# The longest polygranular cluster in a near-bamboo line

A near-bamboo line is a conductor in which two kinds of segment alternate. In a *bamboo segment* the grains span the whole cross-section, so that no grain boundary runs along the line. In a *polygranular cluster* several grains share the cross-section, and the boundaries between them form a connected path from one end of the cluster to the other. If the grain boundaries are the sole path for atoms, each cluster is a closed channel for electromigration, and the stress that builds up in it is set by its own length. The fate of the line then depends on its longest cluster. We derive the distribution, mean and spread of that length, and from them the probability that the line never forms a void.

## Premises

The results hold for the model defined by six premises.

1. **Geometry and load.** The line has a uniform cross-section and a uniform, constant temperature $T$. From time $t=0$ it carries a steady current of uniform density, of magnitude $j$. Clusters alternate with bamboo segments, and the bamboo segments have a common length $b>0$.

2. **Cluster lengths.** The lengths of different clusters are statistically independent and do not change with time. A cluster that has reached a length $l$ ends within the next $dl$ with probability $dl/l_0$, where the constant $l_0$ does not depend on $l$.

3. **Number of clusters.** The line contains a fixed number $N$ of clusters. For a line of total length $L$ we take $N=L/(l_0+b)$, supposed to be an integer. A later section replaces the fixed number by a fixed length and bounds the difference.

4. **Transport.** Within a cluster atoms move with a constant effective diffusivity $D$, averaged over the cross-section. They are driven by the electron wind and by the gradient of the hydrostatic stress. No atoms enter or cross a bamboo segment.

5. **Mechanical response.** The hydrostatic stress $\sigma$ is counted positive in tension and has the uniform value $\sigma_0$ at $t=0$. Removing a small fraction of the atoms from a slice of the line raises the stress in that slice by $B$ times this fraction, where $B$ is a constant effective modulus. The response is treated as linear, with the number density of atoms in the flux set equal to $1/\Omega$, where $\Omega$ is the atomic volume.

6. **Damage.** A void nucleates when the stress at some point reaches a threshold $\sigma_c>\sigma_0$, the same for all clusters. The model has no other damage mechanism. A line is said to *survive* if no void nucleates in it at any time.

Probabilities and averages, the latter written $\langle\cdots\rangle$, refer to an ensemble of lines made with the same $l_0$ and $b$.

## The critical length of one cluster

Consider a cluster occupying $0\le x\le l$, with $x$ increasing in the direction of electron flow. The electron wind pushes each atom toward increasing $x$ with the force $Z^*e\rho j$. Here $e$ is the elementary charge, $\rho$ the resistivity and $Z^*$ the magnitude of the effective charge number. The chemical potential of an atom depends on stress as $\mu=\mu_0-\Omega\sigma$, which gives a second force, $-\partial\mu/\partial x=\Omega\,\partial\sigma/\partial x$, directed toward higher tension. By the Einstein relation the mobility is $D/k_BT$, with $k_B$ the Boltzmann constant. The atomic flux is the product of density, mobility and total force:

$$
J=\frac{D}{k_BT}\left(G+\frac{\partial\sigma}{\partial x}\right),
\qquad G=\frac{Z^*e\rho j}{\Omega}. \tag{1}
$$

By conservation of atoms, a slice loses the fraction $\Omega\,\partial J/\partial x$ of its atoms per unit time. Premise 5 turns this loss into a rise of stress:

$$
\frac{\partial\sigma}{\partial t}=B\Omega\frac{\partial J}{\partial x}
=K\frac{\partial^2\sigma}{\partial x^2},
\qquad K=\frac{DB\Omega}{k_BT}. \tag{2}
$$

Premise 4 requires $J=0$ at both ends, that is, $\partial\sigma/\partial x=-G$ at $x=0$ and at $x=l$. Integrating Eq. (2) over the cluster then shows that the spatial average of the stress stays at $\sigma_0$. In a stationary state $J$ is uniform, and since it vanishes at the ends it vanishes throughout. The stationary stress therefore has slope $-G$ and average $\sigma_0$:

$$
\sigma_s(x)=\sigma_0+G\left(\frac l2-x\right). \tag{3}
$$

The upstream end, from which atoms are removed, is under the greater tension.

To use Eq. (3) as a damage criterion we must show that the stress does not overshoot its stationary maximum on the way. The difference $\sigma-\sigma_s$ obeys Eq. (2) with zero slope at both ends, so it can be expanded in the modes $\cos(n\pi x/l)$, each of which decays at the rate $n^2\pi^2K/l^2$. Its initial value is $-G(l/2-x)$, which has zero average. For $n\ge1$ an integration by parts gives

$$
\frac2l\int_0^l\left(\frac l2-x\right)\cos\frac{n\pi x}{l}\,dx
=\frac{2l\,[1-(-1)^n]}{n^2\pi^2},
$$

so the even modes are absent and

$$
\sigma(x,t)=\sigma_s(x)-\frac{4Gl}{\pi^2}\sum_{n\ \mathrm{odd}}
\frac{1}{n^2}\cos\frac{n\pi x}{l}\;e^{-n^2\pi^2Kt/l^2}. \tag{4}
$$

The slope $\partial\sigma/\partial x$ also obeys the diffusion equation, with initial value zero and boundary value $-G$. By the maximum principle it lies between $-G$ and zero, so at each instant the stress is greatest at $x=0$. Setting $x=0$ in Eq. (4) and using $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$, we find

$$
\sigma(0,t)-\sigma_0=\frac{4Gl}{\pi^2}\sum_{n\ \mathrm{odd}}
\frac{1-e^{-n^2\pi^2Kt/l^2}}{n^2}. \tag{5}
$$

Every term increases with time. The peak stress thus rises monotonically and approaches $\sigma_0+Gl/2$ from below. If this limit exceeds $\sigma_c$, a void nucleates after a finite time; otherwise none does. The dividing length is the critical length, or Blech length, of a cluster:

$$
l_B=\frac{2(\sigma_c-\sigma_0)}{G}=\frac{(jl)_B}{j},
\qquad
(jl)_B=\frac{2\Omega(\sigma_c-\sigma_0)}{Z^*e\rho}. \tag{6}
$$

The diffusivity and the modulus enter the rate of approach through $K$, but they have dropped out of $l_B$.

It is the blocking condition in premise 4 that attaches this criterion to a single cluster. If the bamboo segments passed atoms with a nonzero diffusivity, at the same $G$ and $B$, the stationary condition $J=0$ in a line with closed ends would impose the slope $-G$ along its whole length, and $L$ would replace $l$ in Eq. (3). With blocking segments the clusters evolve separately, and the line survives when none of them is longer than $l_B$.

## Distribution of the longest cluster

Let $S(l)$ be the probability that a given cluster is longer than $l$. To be longer than $l+dl$ it must reach $l$ and then fail to end in the next $dl$. By premise 2,

$$
S(l+dl)=S(l)\left(1-\frac{dl}{l_0}\right),
\qquad\text{so}\qquad
\frac{dS}{dl}=-\frac{S}{l_0}.
$$

With $S(0)=1$, the solution and the probability density $p=-dS/dl$ are

$$
S(l)=e^{-l/l_0},\qquad p(l)=\frac{1}{l_0}e^{-l/l_0}. \tag{7}
$$

The mean length is $\int_0^\infty l\,p(l)\,dl=l_0$. A cluster and the bamboo segment that follows it therefore occupy $l_0+b$ on average, and the choice of $N$ in premise 3 makes the mean length of the line equal to $L$.

Denote the cluster lengths by $l_1,\dots,l_N$ and the greatest of them by $l_{\max}$. The statement $l_{\max}\le a$ is the same event as the joint statement $l_1\le a,\dots,l_N\le a$. The lengths are independent, so the probability of the joint statement is the product of $N$ equal factors $1-S(a)$. The cumulative distribution of the longest cluster is thus

$$
F_N(a)=\Pr(l_{\max}\le a)=\left(1-e^{-a/l_0}\right)^N,
\qquad a\ge0. \tag{8}
$$

This function is continuous, so the event that the longest cluster equals a specified length has probability zero. We need not distinguish "shorter than" from "not longer than".

## The expected longest cluster

Any non-negative length can be written as $l_{\max}=\int_0^\infty\Theta(l_{\max}-a)\,da$, where $\Theta$ is the unit step function. The integrand is non-negative, so averaging and integration may be interchanged. The average of the step function is the probability that $l_{\max}$ exceeds $a$, and hence

$$
\langle l_{\max}\rangle=\int_0^\infty\left[1-\left(1-e^{-a/l_0}\right)^N\right]da .
$$

Substitute $u=1-e^{-a/l_0}$, which runs from 0 to 1 and gives $da=l_0\,du/(1-u)$. The integrand becomes a finite geometric series:

$$
\langle l_{\max}\rangle=l_0\int_0^1\frac{1-u^N}{1-u}\,du
=l_0\int_0^1\left(1+u+\dots+u^{N-1}\right)du .
$$

Integrating term by term, we obtain

$$
\boxed{\;\langle l_{\max}\rangle=l_0H_N,
\qquad H_N=1+\frac12+\dots+\frac1N\;} \tag{9}
$$

where $H_N$ is the $N$th harmonic number.

Each term of the sum has a direct meaning. Suppose that a $k$th cluster is added to $k-1$ existing ones. By symmetry it is the longest of the $k$ with probability $1/k$. If it is, it has passed the previous maximum, and by premise 2 the length that remains to it beyond that point is again exponential with mean $l_0$. The added cluster therefore raises the expected maximum by $l_0/k$, and summing these increments reproduces Eq. (9).

### Logarithmic form

To find how $H_N$ grows, define $\gamma_N=H_N-\ln N$. Successive members of this sequence differ by

$$
\gamma_k-\gamma_{k+1}=\int_k^{k+1}\frac{dw}{w}-\frac{1}{k+1}.
$$

The function $1/w$ decreases, so the integral exceeds $1/(k+1)$. The function is also convex and lies below its chord, so the integral is less than the trapezoid value $\tfrac12[1/k+1/(k+1)]$. Hence

$$
0<\gamma_k-\gamma_{k+1}<\frac12\left(\frac1k-\frac1{k+1}\right).
$$

The upper bounds form a telescoping series with a finite sum. The sequence $\gamma_N$ therefore decreases to a finite limit, which is Euler's constant, $\gamma\approx$ 0.5772. Summing the inequality over all $k\ge N$ gives $0<\gamma_N-\gamma<1/(2N)$, and Eq. (9) becomes

$$
\langle l_{\max}\rangle=l_0\left(\ln N+\gamma+r_N\right),
\qquad 0<r_N<\frac{1}{2N}. \tag{10}
$$

The approximation $\langle l_{\max}\rangle\approx l_0(\ln N+\gamma)$ is thus too small by less than $l_0/(2N)$. At a given $N$ the expected longest cluster is proportional to the mean cluster length, whereas its dependence on the length of the line is logarithmic. For large $N$, a tenfold increase of $L$ adds $l_0\ln10$ to it.

## Spread and limiting shape

The variance follows from the moment generating function of $l_{\max}/l_0$. In terms of the variable $u$ used above, Eq. (8) gives $dF_N=Nu^{N-1}du$, and $e^{sa/l_0}=(1-u)^{-s}$. For $s<1$, Euler's beta integral yields

$$
\left\langle e^{s\,l_{\max}/l_0}\right\rangle
=N\int_0^1u^{N-1}(1-u)^{-s}\,du
=\frac{N!\;\Gamma(1-s)}{\Gamma(N+1-s)}
=\prod_{k=1}^N\frac{k}{k-s}. \tag{11}
$$

The last step applies the recurrence of the gamma function $N$ times. The logarithm of Eq. (11) has the expansion

$$
-\sum_{k=1}^N\ln\left(1-\frac sk\right)
=s\sum_{k=1}^N\frac1k+\frac{s^2}{2}\sum_{k=1}^N\frac1{k^2}+O(s^3).
$$

In the logarithm of a moment generating function, the coefficient of $s$ is the mean and the coefficient of $s^2/2$ is the variance. The first returns Eq. (9), and the second gives

$$
\operatorname{Var}(l_{\max})=l_0^2\sum_{k=1}^N\frac1{k^2}
\;\longrightarrow\;\frac{\pi^2}{6}\,l_0^2
\qquad(N\to\infty). \tag{12}
$$

The standard deviation increases with $N$ but stays below $\pi l_0/\sqrt6$. Lengthening a line that already has many clusters therefore shifts the distribution of $l_{\max}$ without narrowing it.

The shape of the shifted distribution is found by measuring length from $l_0\ln N$ in units of $l_0$. Put $a=l_0(\ln N+z)$ in Eq. (8) and let $N$ grow at fixed $z$:

$$
F_N=\left(1-\frac{e^{-z}}{N}\right)^N
\;\longrightarrow\;\exp\left(-e^{-z}\right). \tag{13}
$$

The limit is the Gumbel distribution. By Eq. (10) the mean lies at $z=\gamma$ in this limit. The probability that the longest cluster is shorter than its own expected value therefore tends to $\exp(-e^{-\gamma})$, which equals 0.570. A long line loaded so that $l_B=\langle l_{\max}\rangle$ forms a void with probability 0.430.

## Survival probability and allowed current density

The line survives when $l_{\max}\le l_B$. Setting $a=l_B$ in Eq. (8) gives the probability that all clusters are shorter than the critical length:

$$
\boxed{\;P=\left[1-e^{-l_B/l_0}\right]^N\;} \tag{14}
$$

Call a cluster *supercritical* if it is longer than $l_B$. The probability $q$ that a given cluster is supercritical, and the expected number $m$ of such clusters in the line, are

$$
q=e^{-l_B/l_0},\qquad
m=Nq=\frac{L}{l_0+b}\exp\left[-\frac{(jl)_B}{j\,l_0}\right]. \tag{15}
$$

To express $P$ through $m$, write $\ln P=N\ln(1-q)$ and note that $-\ln(1-q)=\int_0^q dw/(1-w)$. The integrand lies between 1 and $1/(1-q)$, so the integral lies between $q$ and $q/(1-q)$. It follows that

$$
e^{-m/(1-q)}\le P\le e^{-m}. \tag{16}
$$

In addition, the probability of a union of events is at most the sum of their probabilities, so $1-P\le m$.

By *low current density* we mean $j\ll(jl)_B/l_0$, or equivalently $l_B\gg l_0$. In this regime $q\ll1$, the two exponents in Eq. (16) differ by the factor $1/(1-q)$, and $P\approx e^{-m}$. A small $q$ does not by itself make survival likely, because $q$ is multiplied by $N$. The value $m=1$ is reached at $l_B=l_0\ln N$, and each further increase of $l_B$ by $l_0$ divides $m$ by the base of the natural logarithm.

Logarithmic differentiation of Eq. (15), at fixed $L$, $b$ and $(jl)_B$, gives the sensitivities to the current density and to the mean cluster length:

$$
\frac{\partial\ln m}{\partial\ln j}=\frac{l_B}{l_0},
\qquad
\frac{\partial\ln m}{\partial\ln l_0}=\frac{l_B}{l_0}-\frac{l_0}{l_0+b}. \tag{17}
$$

The subtracted term arises because longer clusters are fewer in a given length of line. Both sensitivities grow as the current density is lowered.

Now prescribe an accepted risk $\varepsilon$, with $0<\varepsilon<1$, and require $P\ge1-\varepsilon$. Since $P$ increases with $l_B$, Eq. (14) can be inverted to give the condition $l_B\ge l_\varepsilon$, or $j\le j_\varepsilon$, with

$$
l_\varepsilon=-l_0\ln\left[1-(1-\varepsilon)^{1/N}\right],
\qquad
j_\varepsilon=\frac{(jl)_B}{l_\varepsilon}. \tag{18}
$$

At $l_B=l_\varepsilon$ the inequality $1-P\le m$ reads $m\ge\varepsilon$, and the upper bound in Eq. (16) reads $m\le-\ln(1-\varepsilon)$. Equation (15) gives $l_B=l_0\ln(N/m)$, and therefore

$$
l_0\ln\frac{N}{-\ln(1-\varepsilon)}\le l_\varepsilon\le l_0\ln\frac{N}{\varepsilon}. \tag{19}
$$

The two bounds merge as $\varepsilon\to0$. The condition $j\le(jl)_B/[l_0\ln(N/\varepsilon)]$ is sufficient for any $\varepsilon$. Comparison with Eq. (10) shows that, for small risk and large $N$, the critical length must exceed the expected longest cluster by $l_0[\ln(1/\varepsilon)-\gamma]$, a margin that does not depend on the length of the line.

## A line of prescribed length

When the length of the line is prescribed, the number of clusters in it is random and is correlated with their lengths. We now drop premise 3 and keep the other five. By convention the line starts with a cluster, and every cluster that begins at a distance less than $L$ from the start is counted with its full length.

Let $Q(y)$ be the probability that all clusters beginning at a distance less than $y$ are shorter than $l_B$. For $y\le0$ there are no such clusters and $Q=1$. For $y>0$ the first cluster must have some length $l<l_B$. The second cluster then begins at $l+b$, and by independence the line from there on is statistically a new line. Hence

$$
Q(y)=\int_0^{l_B}p(l)\,Q(y-l-b)\,dl,\qquad y>0. \tag{20}
$$

Define a decay constant $\kappa$ by

$$
\int_0^{l_B}p(l)\,e^{\kappa(l+b)}\,dl=1. \tag{21}
$$

The left side equals $1-q$ at $\kappa=0$ and increases without bound with $\kappa$, so there is a single positive root. Multiplying Eq. (20) by $e^{\kappa y}$ and writing $W(y)=e^{\kappa y}Q(y)$, we obtain

$$
W(y)=\int_0^{l_B}p(l)\,e^{\kappa(l+b)}\,W(y-l-b)\,dl .
$$

By Eq. (21), $W(y)$ is a weighted average of its own values at points that lie behind $y$ by between $b$ and $\Lambda=l_B+b$. On the interval $-\Lambda\le y\le0$ we have $W=e^{\kappa y}$, which lies between $e^{-\kappa\Lambda}$ and 1. An average cannot leave the range of the values averaged, so the same limits hold on $0<y\le b$, then on $b<y\le2b$, and by induction for every positive $y$. At $y=L$ this gives

$$
e^{-\kappa(L+\Lambda)}\le Q(L)\le e^{-\kappa L}. \tag{22}
$$

It remains to bound $\kappa$. Subtracting $\int_0^{l_B}p\,dl=1-q$ from Eq. (21) leaves

$$
q=\int_0^{l_B}p(l)\left[e^{\kappa(l+b)}-1\right]dl .
$$

For $w\ge0$ we have $w\le e^w-1\le we^w$. Apply this with $w=\kappa(l+b)$, which does not exceed $\kappa\Lambda$. The result is $\kappa\lambda\le q\le\kappa\lambda e^{\kappa\Lambda}$, where

$$
\lambda=\int_0^{l_B}(l+b)\,p(l)\,dl=(l_0+b)(1-q)-q\,l_B .
$$

With $\kappa_1=q/\lambda$, the first inequality gives $\kappa\le\kappa_1$, and the second then gives $\kappa\ge\kappa_1e^{-\kappa_1\Lambda}$. Inserting these into Eq. (22) yields explicit bounds on the survival probability:

$$
\exp\left[-\kappa_1(L+\Lambda)\right]\le Q(L)\le
\exp\left[-\kappa_1L\,e^{-\kappa_1\Lambda}\right]. \tag{23}
$$

As $l_B/l_0\to\infty$ at fixed $l_0$ and $b$, both $q$ and $q\,l_B$ vanish, so that $\lambda\to l_0+b$ and $\kappa_1\Lambda\to0$. If $L$ is increased at the same time so as to hold $m$ fixed, then $\kappa_1L\to m$ and both bounds tend to $e^{-m}$. By Eq. (16), $P$ has the same limit. At low current density the line of prescribed length and the line with $N=L/(l_0+b)$ clusters therefore have the same limiting survival probability.

## Numerical illustration: an Al(Cu) power bus

Consider a model of an Al(Cu) power bus of total length $L=$ 1 m that carries a current density $j=$ 2 × 10⁵ A/cm² throughout. The parameters in the following table are assumed, and the results belong to this model. The copper enters through the values chosen for them.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Mean cluster length | $l_0$ | 10 µm |
| Length of a bamboo segment | $b$ | 15 µm |
| Atomic volume | $\Omega$ | 0.017 nm³ |
| Effective charge number | $Z^*$ | 4 |
| Resistivity | $\rho$ | 3 × 10⁻⁸ ohm m |
| Initial stress | $\sigma_0$ | 100 MPa |
| Stress for void nucleation | $\sigma_c$ | 250 MPa |

**The longest cluster.** The bus contains $N=$ 40000 clusters, for which $H_N=$ 11.17. Equation (9) gives an expected longest cluster of 111.7 µm. By Eq. (10), the logarithmic form falls short of this by less than $l_0/(2N)$, which is 0.125 nm. The standard deviation from Eq. (12) is 12.8 µm.

**The critical length.** Equation (6) gives $(jl)_B=$ 2650 A/cm and $l_B=$ 132.6 µm, or 13.3 mean cluster lengths. The stress must rise by 150 MPa to nucleate a void. By Eq. (3), the stationary rise at the upstream end is 11.3 MPa in a cluster of mean length and 126 MPa in a cluster of length $\langle l_{\max}\rangle$. Neither reaches the threshold.

**Survival.** A single cluster is supercritical with probability $q=$ 1.74 × 10⁻⁶, and the expected number of supercritical clusters in the bus is $m=$ 0.0695. Equation (14) gives $P=$ 0.932869. Thus 6.7% of such buses eventually form a void, although the critical length lies 1.63 standard deviations above the expected longest cluster. For a prescribed length, Eq. (23) places the survival probability between 0.932859 and 0.932869, so fixing the number of clusters changes the result by at most about 1.0 × 10⁻⁵.

**Dependence on current density.** By Eq. (17), the logarithmic sensitivity of $m$ is 13.3 with respect to $j$ and 12.9 with respect to $l_0$. Equations (6), (14) and (15) give the following values for the same bus at four current densities.

| $j$ (A/cm²) | $l_B$ (µm) | $m$ | $P$ |
|---|---|---|---|
| 1.5 × 10⁵ | 177 | 8.35 × 10⁻⁴ | 0.9992 |
| 2.0 × 10⁵ | 133 | 0.0695 | 0.933 |
| 2.5 × 10⁵ | 106 | 0.986 | 0.373 |
| 3.0 × 10⁵ | 88.4 | 5.78 | 0.00309 |

**Allowed current density.** For an accepted risk $\varepsilon=$ 0.001, Eq. (18) requires a critical length of at least 175 µm, which limits the current density to $j_\varepsilon=$ 1.52 × 10⁵ A/cm². The chosen load exceeds this limit. Equating $l_B$ to the expected longest cluster would allow 2.37 × 10⁵ A/cm², at which the bus survives with probability 0.570. Equating $l_B$ to the mean cluster length would allow 2.65 × 10⁶ A/cm², which is higher than $j_\varepsilon$ by the factor $l_\varepsilon/l_0=$ 17.5.

The current density $j$ is varied in the plot, which shows the survival probability of Eq. (14) for the bus and for lines of length 1 cm and 100 m, all with the assumed parameters of the table. Between the two vertical lines, which mark $j_\varepsilon$ and the load at which $l_B=\langle l_{\max}\rangle$ for the bus, its survival probability falls from 0.999 to 0.570. Each hundredfold increase in length moves the fall to a lower current density, but by less than a factor of two, because the expected longest cluster grows only logarithmically with $L$.

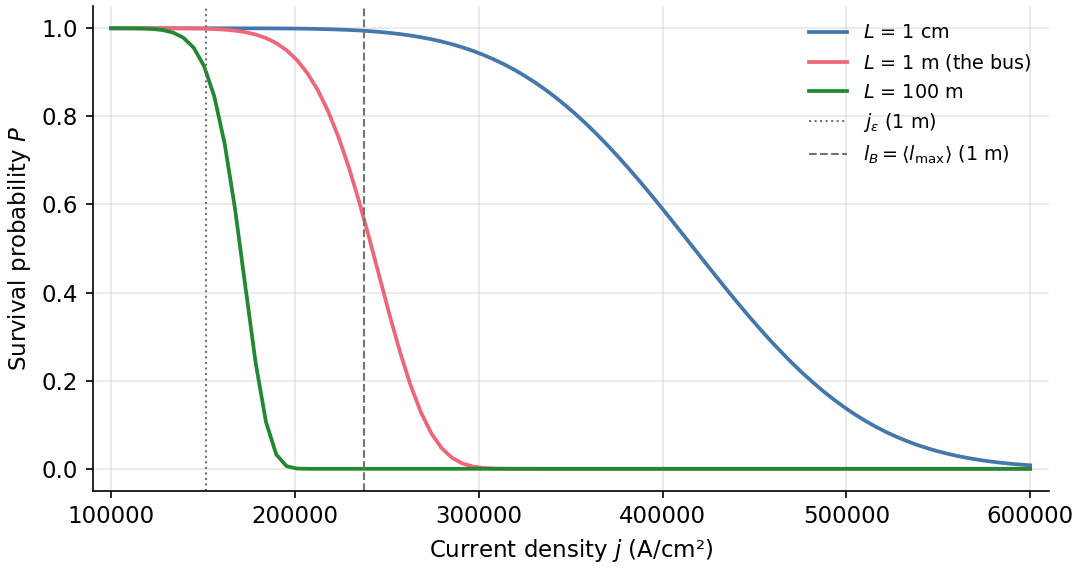

